# Ambegaokar–Eckern–Schön action of a tunnel junction

## 1. Premises and conventions

- Two electrodes $L,R$ with Hamiltonians $H_L,H_R$; single-electron states $l$, $r$ with spin $\sigma$; energies measured from the Fermi level.
- $e>0$, electron charge $-e$. $Q$ is the charge on the left plate, with eigenvalues $ne$ (zero offset charge). $C$ is the capacitance, $V=Q/C$.
- $R_K=h/e^2$, $\beta=1/k_BT$, and $\dot\varphi=d\varphi/d\tau$ in imaginary time $\tau$.
- Spin-conserving tunnelling; the averaged $|t_{lr}|^2=|t|^2$ and the densities of states per spin $N_L,N_R$ are constant over the relevant energies.
- The cumulant expansion in tunnelling is cut after second order.

Let $\varphi$ be the angle conjugate to charge, $[\varphi,Q]=ie$, so $Q=-ie\,\partial_\varphi$. The model is

$$H=\frac{Q^2}{2C}+H_L+H_R+H_T,\qquad H_T=Ae^{-i\varphi}+A^\dagger e^{i\varphi},\qquad A=\sum_{lr\sigma}t_{lr}c^\dagger_{l\sigma}c_{r\sigma}.$$

$A$ moves an electron from right to left. Correspondingly $Qe^{-i\varphi}=e^{-i\varphi}(Q-e)$: the left plate gains charge $-e$. The variables $Q,\varphi$ commute with $H_L,H_R$.

In real time, without tunnelling,

$$\frac{d\varphi}{dt}=\frac{i}{\hbar}[H,\varphi]=\frac{eQ}{\hbar C}=\frac{eV}{\hbar}.$$

Thus $\varphi$ is the single-electron phase; the Josephson phase is $2\varphi$.

## 2. Capacitive action

Put $P=\hbar Q/e=-i\hbar\,\partial_\varphi$. Then

$$\frac{Q^2}{2C}=\frac{P^2}{2M},\qquad M=\frac{\hbar^2C}{e^2}.$$

This is a free particle on a circle. Its Euclidean path integral has the action

$$\frac{S_C}{\hbar}=\int_0^{\hbar\beta}d\tau\,\frac{\hbar C}{2e^2}\,\dot\varphi^2 .$$

Since $\varphi$ is an angle, the trace sums over paths with $\varphi(\hbar\beta)=\varphi(0)+2\pi k$, $k$ integer.

## 3. Influence functional

Trace out the electrodes at fixed $\varphi(\tau)$:

$$Z=Z_LZ_R\oint D\varphi\;e^{-S_C/\hbar}F[\varphi],\qquad F=\Big\langle \mathcal T\exp\Big(-\frac1\hbar\int_0^{\hbar\beta}H_T(\tau)\,d\tau\Big)\Big\rangle .$$

The average factorises into left and right averages. A single fermion operator has zero average, so $\langle H_T\rangle=0$. With $F=e^{-S_T/\hbar}$, the second cumulant gives

$$\frac{S_T}{\hbar}=-\frac1{2\hbar^2}\int_0^{\hbar\beta}\!\!d\tau\int_0^{\hbar\beta}\!\!d\tau'\,\langle\mathcal T H_T(\tau)H_T(\tau')\rangle .\tag{1}$$

Write $\varphi'=\varphi(\tau')$ and $s=\tau-\tau'$.

## 4. Normal electrodes: the kernel

Electron number is conserved in each normal electrode, so $\langle AA\rangle=0$. For $0<s<\hbar\beta$, Wick's theorem gives

$$\langle A(\tau)A^\dagger(\tau')\rangle=\kappa\int d\epsilon\,f(\epsilon)e^{\epsilon s/\hbar}\int d\epsilon'\,[1-f(\epsilon')]e^{-\epsilon's/\hbar},\qquad \kappa=2|t|^2N_LN_R .$$

Here $f$ is the Fermi function and the 2 counts spin. Substitute $x=\beta\epsilon$ and $p=s/(\hbar\beta)$. The Beta integral and the reflection formula give

$$\int_{-\infty}^{\infty}\frac{e^{px}}{1+e^x}dx=\Gamma(p)\Gamma(1-p)=\frac{\pi}{\sin\pi p},\qquad 0<p<1 .$$

The second energy integral equals the first after $\epsilon'\to-\epsilon'$. Hence

$$\langle A(\tau)A^\dagger(\tau')\rangle=\kappa\,\frac{(\pi/\beta)^2}{\sin^2(\pi s/\hbar\beta)} .$$

$\langle A^\dagger A\rangle$ is the same by exchange of the electrodes. The kernel is even in $s$, so it also covers the other time order.

**Coupling and resistance.** Raise the left electron energies by $u$. The golden rule, forward minus backward, gives the net rate

$$\frac{2\pi}{\hbar}\kappa\int d\epsilon\,[f(\epsilon-u)-f(\epsilon)]=\frac{2\pi}{\hbar}\kappa u .$$

The current is $e$ times this rate and the voltage is $u/e$. Therefore

$$\frac1{R_T}=\frac{2\pi e^2\kappa}{\hbar},\qquad \kappa=\frac{\hbar}{2\pi e^2R_T}=\frac{R_K}{4\pi^2R_T}.\tag{2}$$

## 5. The action

Insert the kernel in (1). The two terms add to $2\cos(\varphi-\varphi')$:

$$\frac{S_T}{\hbar}=-\kappa\iint d\tau\,d\tau'\Big(\frac{\pi}{\hbar\beta}\Big)^2\frac{\cos(\varphi-\varphi')}{\sin^2(\pi s/\hbar\beta)} .$$

With a finite bandwidth the kernel is finite at $s=0$. Add the phase-independent constant that replaces $-\cos$ by $1-\cos=2\sin^2[(\varphi-\varphi')/2]$; it changes the normalisation of $Z$. For continuously differentiable paths the numerator now vanishes as $s^2$, and the bandwidth can go to infinity. With (2),

$$\boxed{\frac S\hbar=\int_0^{\hbar\beta}\!d\tau\,\frac{\hbar C}{2e^2}\dot\varphi^2+\frac{R_K}{2\pi^2R_T}\int_0^{\hbar\beta}\!\!d\tau\int_0^{\hbar\beta}\!\!d\tau'\Big(\frac\pi{\hbar\beta}\Big)^2\frac{\sin^2[(\varphi-\varphi')/2]}{\sin^2[\pi(\tau-\tau')/\hbar\beta]}}\tag{3}$$

Both time integrals run over the full square.

### Uniform winding

Take $\varphi=2\pi k\tau/(\hbar\beta)$ with $k\neq0$. With $v=\pi s/(\hbar\beta)$, the double integral in (3) is $\pi\int_0^\pi dv\,\sin^2(kv)/\sin^2v$. The Fejér identity

$$\frac{\sin^2kv}{\sin^2v}=\sum_{|m|<|k|}(|k|-|m|)\,e^{2imv}$$

leaves the $m=0$ term after integration, so $\int_0^\pi dv\,\sin^2(kv)/\sin^2v=\pi|k|$. Thus

$$\frac{S_T}{\hbar}=|k|\,\frac{R_K}{2R_T}.\tag{4}$$

A uniform unit winding costs $R_K/(2R_T)$ in tunnelling action, independent of temperature. The capacitor adds $2\pi^2k^2Ck_BT/e^2$.

### Small phase differences: Ohmic Brownian motion

For zero winding and $|\varphi-\varphi'|\ll1$, replace $\sin^2[(\varphi-\varphi')/2]$ by $(\varphi-\varphi')^2/4$. Expand $\varphi=\sum_n\varphi_ne^{i\nu_n\tau}$ with $\nu_n=2\pi n/(\hbar\beta)$. The Fejér integral gives

$$\int_0^{\hbar\beta}ds\Big(\frac{\pi}{\hbar\beta}\Big)^2\frac{1-\cos\nu_ns}{\sin^2(\pi s/\hbar\beta)}=\pi|\nu_n| .$$

Since $(\varphi-\varphi')^2$ contributes $2(1-\cos\nu_ns)|\varphi_n|^2$ per mode and $R_K=2\pi\hbar/e^2$,

$$\frac S\hbar=\hbar\beta\sum_n\frac{\hbar}{2e^2}\Big(C\nu_n^2+\frac{|\nu_n|}{R_T}\Big)|\varphi_n|^2 .$$

This is the Caldeira–Leggett form: a capacitor in parallel with an Ohmic resistor $R_T$.

## 6. Superconducting electrodes

Further premises: $T=0$; BCS electrodes with equal real gap $\Delta$; time-reversal symmetric tunnelling, $t_{\bar l\bar r}=t_{lr}^*$, where a bar marks the time-reversed orbital. Let $R_N$ be the resistance of the same junction with normal electrodes, so $\kappa=\hbar/(2\pi e^2R_N)$.

With $E=\sqrt{\xi^2+\Delta^2}$ and quasiparticle operators $\gamma$,

$$c_{k\uparrow}=u\gamma_{k\uparrow}+v\gamma^\dagger_{\bar k\downarrow},\quad c_{\bar k\downarrow}=u\gamma_{\bar k\downarrow}-v\gamma^\dagger_{k\uparrow},\quad u^2,v^2=\tfrac12\Big(1\pm\frac\xi E\Big),\quad uv=\frac{\Delta}{2E}.$$

For $s>0$ the ground-state averages are

$$\langle c_{k\uparrow}(s)c^\dagger_{k\uparrow}(0)\rangle=u^2e^{-Es/\hbar},\qquad\langle c^\dagger_{k\uparrow}(s)c_{k\uparrow}(0)\rangle=v^2e^{-Es/\hbar},$$
$$\langle c_{k\uparrow}(s)c_{\bar k\downarrow}(0)\rangle=-uv\,e^{-Es/\hbar},\qquad\langle c^\dagger_{k\uparrow}(s)c^\dagger_{\bar k\downarrow}(0)\rangle=+uv\,e^{-Es/\hbar}.$$

Integrate over $\xi$; the part of $u^2,v^2$ odd in $\xi$ drops out. With $\xi=\Delta\sinh x$ and $z=\Delta s/\hbar$,

$$\int d\xi\,\tfrac12e^{-Es/\hbar}=\Delta K_1(z),\qquad\int d\xi\,\frac{\Delta}{2E}e^{-Es/\hbar}=\Delta K_0(z),$$

where $K_\nu$ are modified Bessel functions.

- Normal contraction: $\langle AA^\dagger\rangle=\langle A^\dagger A\rangle=\kappa\Delta^2K_1^2(z)$.
- Anomalous contraction: the two pair averages have opposite signs. Bringing $c_l^\dagger c_rc^\dagger_{\bar l}c_{\bar r}$ into the order $c_l^\dagger c^\dagger_{\bar l}c_rc_{\bar r}$ gives another minus sign. Reversing both spins flips both pair averages and leaves the product unchanged. Hence $\langle AA\rangle=\langle A^\dagger A^\dagger\rangle=+\kappa\Delta^2K_0^2(z)$.

Insert these in (1), use $|s|$ for both time orders, and subtract the phase-independent constant:

$$\frac{S_T}\hbar=\frac{\kappa\Delta^2}{\hbar^2}\iint d\tau\,d\tau'\Big\{K_1^2\Big(\frac{\Delta|s|}\hbar\Big)[1-\cos(\varphi-\varphi')]-K_0^2\Big(\frac{\Delta|s|}\hbar\Big)\cos(\varphi+\varphi')\Big\}.\tag{5}$$

The two superconducting kernels in (5) are compared with the kernel of normal electrodes, all at $T=0$ and the same $\kappa$, in units of $\kappa\Delta^2$ against $z=\Delta|s|/\hbar$. At short times $K_1^2$ follows the normal $1/z^2$, while $K_0^2$ lies far below it. At long times both superconducting kernels approach each other and fall much faster than the normal power law.

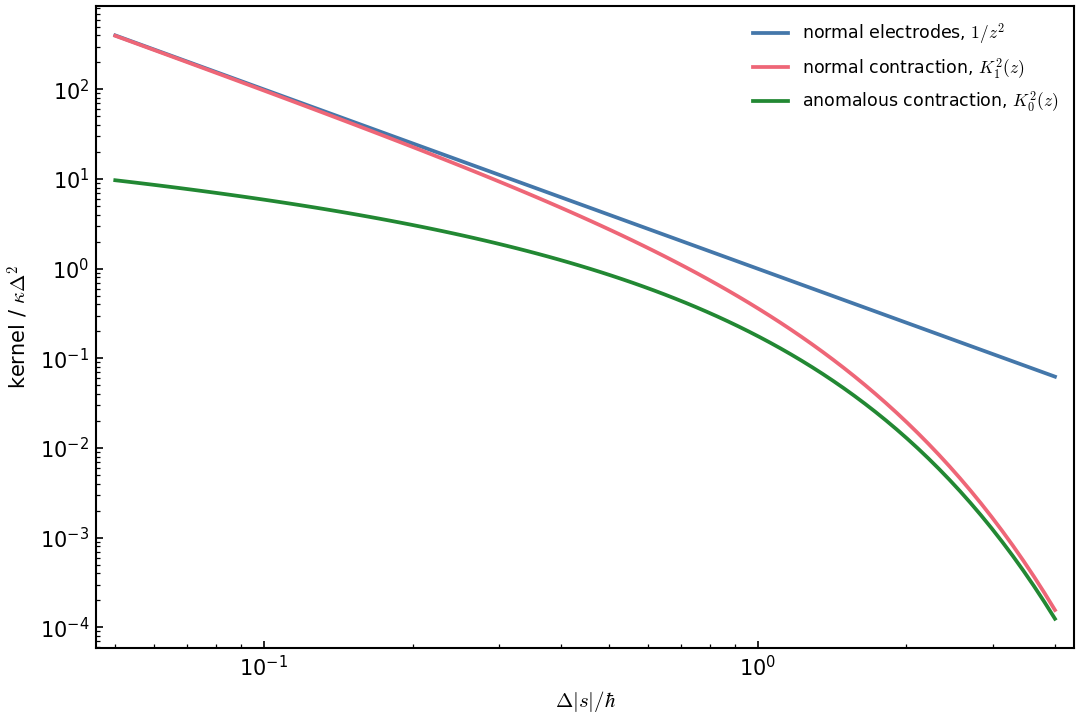

## 7. Slow phase

Premise: $\varphi$ varies little during $\hbar/\Delta$, so terms through second order in time derivatives are kept. Let $\bar\tau=(\tau+\tau')/2$ and evaluate $\varphi$ there. Then

$$1-\cos(\varphi-\varphi')\to\tfrac12s^2\dot\varphi^2,\qquad \cos(\varphi+\varphi')\to\cos2\varphi-\tfrac14s^2\ddot\varphi\sin2\varphi .$$

Integrate the last term by parts over $\bar\tau$. The boundary term vanishes because $\dot\varphi\sin2\varphi$ is periodic:

$$-\tfrac14s^2\int d\bar\tau\,\ddot\varphi\sin2\varphi=\tfrac12s^2\int d\bar\tau\,\dot\varphi^2\cos2\varphi .$$

The remaining integrals follow from the Mellin formula, valid for $m+1>2\nu\ge0$,

$$\int_0^\infty z^mK_\nu^2\,dz=\frac{2^{m-2}}{\Gamma(m+1)}\,\Gamma\Big(\frac{m+1}2+\nu\Big)\Gamma\Big(\frac{m+1}2\Big)^2\Gamma\Big(\frac{m+1}2-\nu\Big),$$

which gives

$$\int_0^\infty K_0^2dz=\frac{\pi^2}4,\qquad\int_0^\infty z^2K_1^2dz=\frac{3\pi^2}{32},\qquad\int_0^\infty z^2K_0^2dz=\frac{\pi^2}{32}.$$

The integral over $s$ covers both signs and doubles each. Thus

$$\frac{S_T}\hbar=\int d\tau\Big\{\kappa\frac\hbar\Delta\Big[\frac{3\pi^2}{32}-\frac{\pi^2}{32}\cos2\varphi\Big]\dot\varphi^2-\kappa\frac{\Delta}{\hbar}\frac{\pi^2}2\cos2\varphi\Big\}.$$

Compare with $\hbar C\dot\varphi^2/(2e^2)$ and with a potential $-E_J\cos2\varphi$, then insert $\kappa$:

$$\boxed{\frac S\hbar=\int d\tau\Big\{\frac{\hbar}{2e^2}\Big[C+\delta C\Big(1-\tfrac13\cos2\varphi\Big)\Big]\dot\varphi^2-\frac{E_J}\hbar\cos2\varphi\Big\}}\tag{6}$$

$$E_J=\frac{\pi\hbar\Delta}{4e^2R_N},\qquad\delta C=\frac{3\pi\hbar}{32\,\Delta R_N}.$$

The normal contraction gives the phase-independent $\delta C$. The anomalous contraction gives $E_J$ and the phase-dependent capacitance.

For small oscillations about $\varphi=0$, the quadratic action has capacitance $C_*=C+\tfrac23\delta C$ and potential $2E_J\varphi^2$. With mass $\hbar^2C_*/e^2$,

$$\hbar\omega_p=\sqrt{\frac{4e^2E_J}{C_*}}=\sqrt{8E_CE_J},\qquad E_C=\frac{e^2}{2C_*}.\tag{7}$$

## 8. Illustration: Al/AlOx/Al transmon junction

The junction has $R_N=$ 8000 Ω. Model parameters: an assumed gap $\Delta=$ 0.2 meV in both electrodes and an assumed total capacitance $C=$ 80 fF, shunt included and $\delta C$ excluded. The superconducting results are for $T=0$.

**Normal electrodes.** Set $R_T=R_N$ in (4). A uniform unit winding costs $R_K/(2R_N)=$ 1.61. The tunnelling term therefore weights this path by a factor 0.199 relative to a constant path.

**Superconducting electrodes.** Equations (6) and (7) give:

| Quantity | Value |
|---|---|
| $E_J$ | 0.0807 meV |
| $E_J/h$ | 19.5 GHz |
| $\delta C$ | 0.121 fF |
| $\tfrac23\delta C$, added at $\varphi=0$ | 0.0808 fF |
| $E_C/h$ | 0.242 GHz |
| $E_J/E_C$ | 80.6 |
| $\omega_p/2\pi$ | 6.14 GHz |

The tunnelling capacitance lowers $\omega_p$ by 0.050 percent at fixed $E_J$. The ratio $\hbar\omega_p/\Delta=$ 0.127 is below one fifth, so the small oscillation is slow on the scale $\hbar/\Delta$ used in (6).